**Claim:** The thicker an amorphous silicon film between two aluminium grains, the lower the barrier to a crystalline disc that spans it.

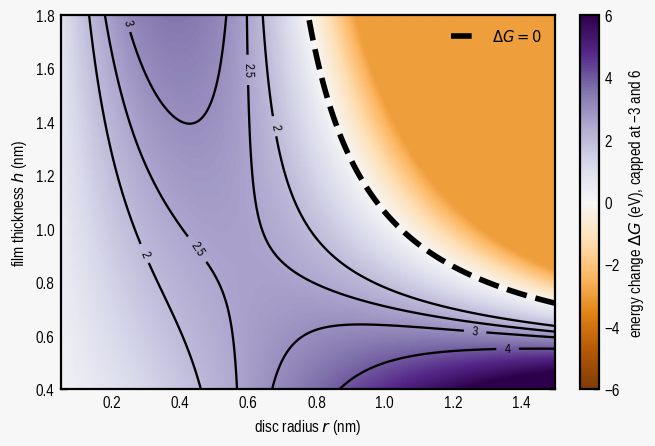

Follow the two contours labelled 3. The upper one has a lowest point, near $h=1.4$ nm; the lower one has a highest point, near $r=0.9$ nm. At both points the contour runs horizontally, so at that thickness the energy is stationary in $r$: the disc is at the top of its barrier, 3 eV in both films. A horizontal path between these two thicknesses crosses from left to right without reaching 3 eV. The claim therefore holds only on the thin side of this pass. Beyond it, the taller side wall costs more than the extra volume helps.

The matched pair also gives a thickness that isn't marked: $h_c$, below which no disc, however wide, lowers the energy. The dashed line approaches it only for very large radii, far outside the frame.

In this continuum model with sharp interfaces, the wall costs $ar$ with $a\propto h$, and the faces and volume together return $br^2$ with $b\propto h-h_c$. The maximum of $ar-br^2$ is $a^2/4b$, so the barrier is

$$
\Delta G^*\propto\frac{h^2}{h-h_c}.
$$

Equating it at the two thicknesses $h_1$ and $h_2$ gives

$$
h_c=\frac{h_1h_2}{h_1+h_2}.
$$

Read the second height off the lower contour and insert it with 1.4 nm. The result should be close to 0.44 nm, with no interface energy or driving force needed. Doubling it gives the thickness with the lowest disc barrier, which you can check against the narrow pass between the contours labelled 2.5.

The rise towards thick films belongs to the spanning disc. Once the film is thicker than about 1 nm, a cap on one grain can nucleate instead, with a barrier of about 2.2 eV that no longer depends on thickness. The interface energies behind the map are rough round values, so 0.44 nm characterises this model, not a particular real boundary.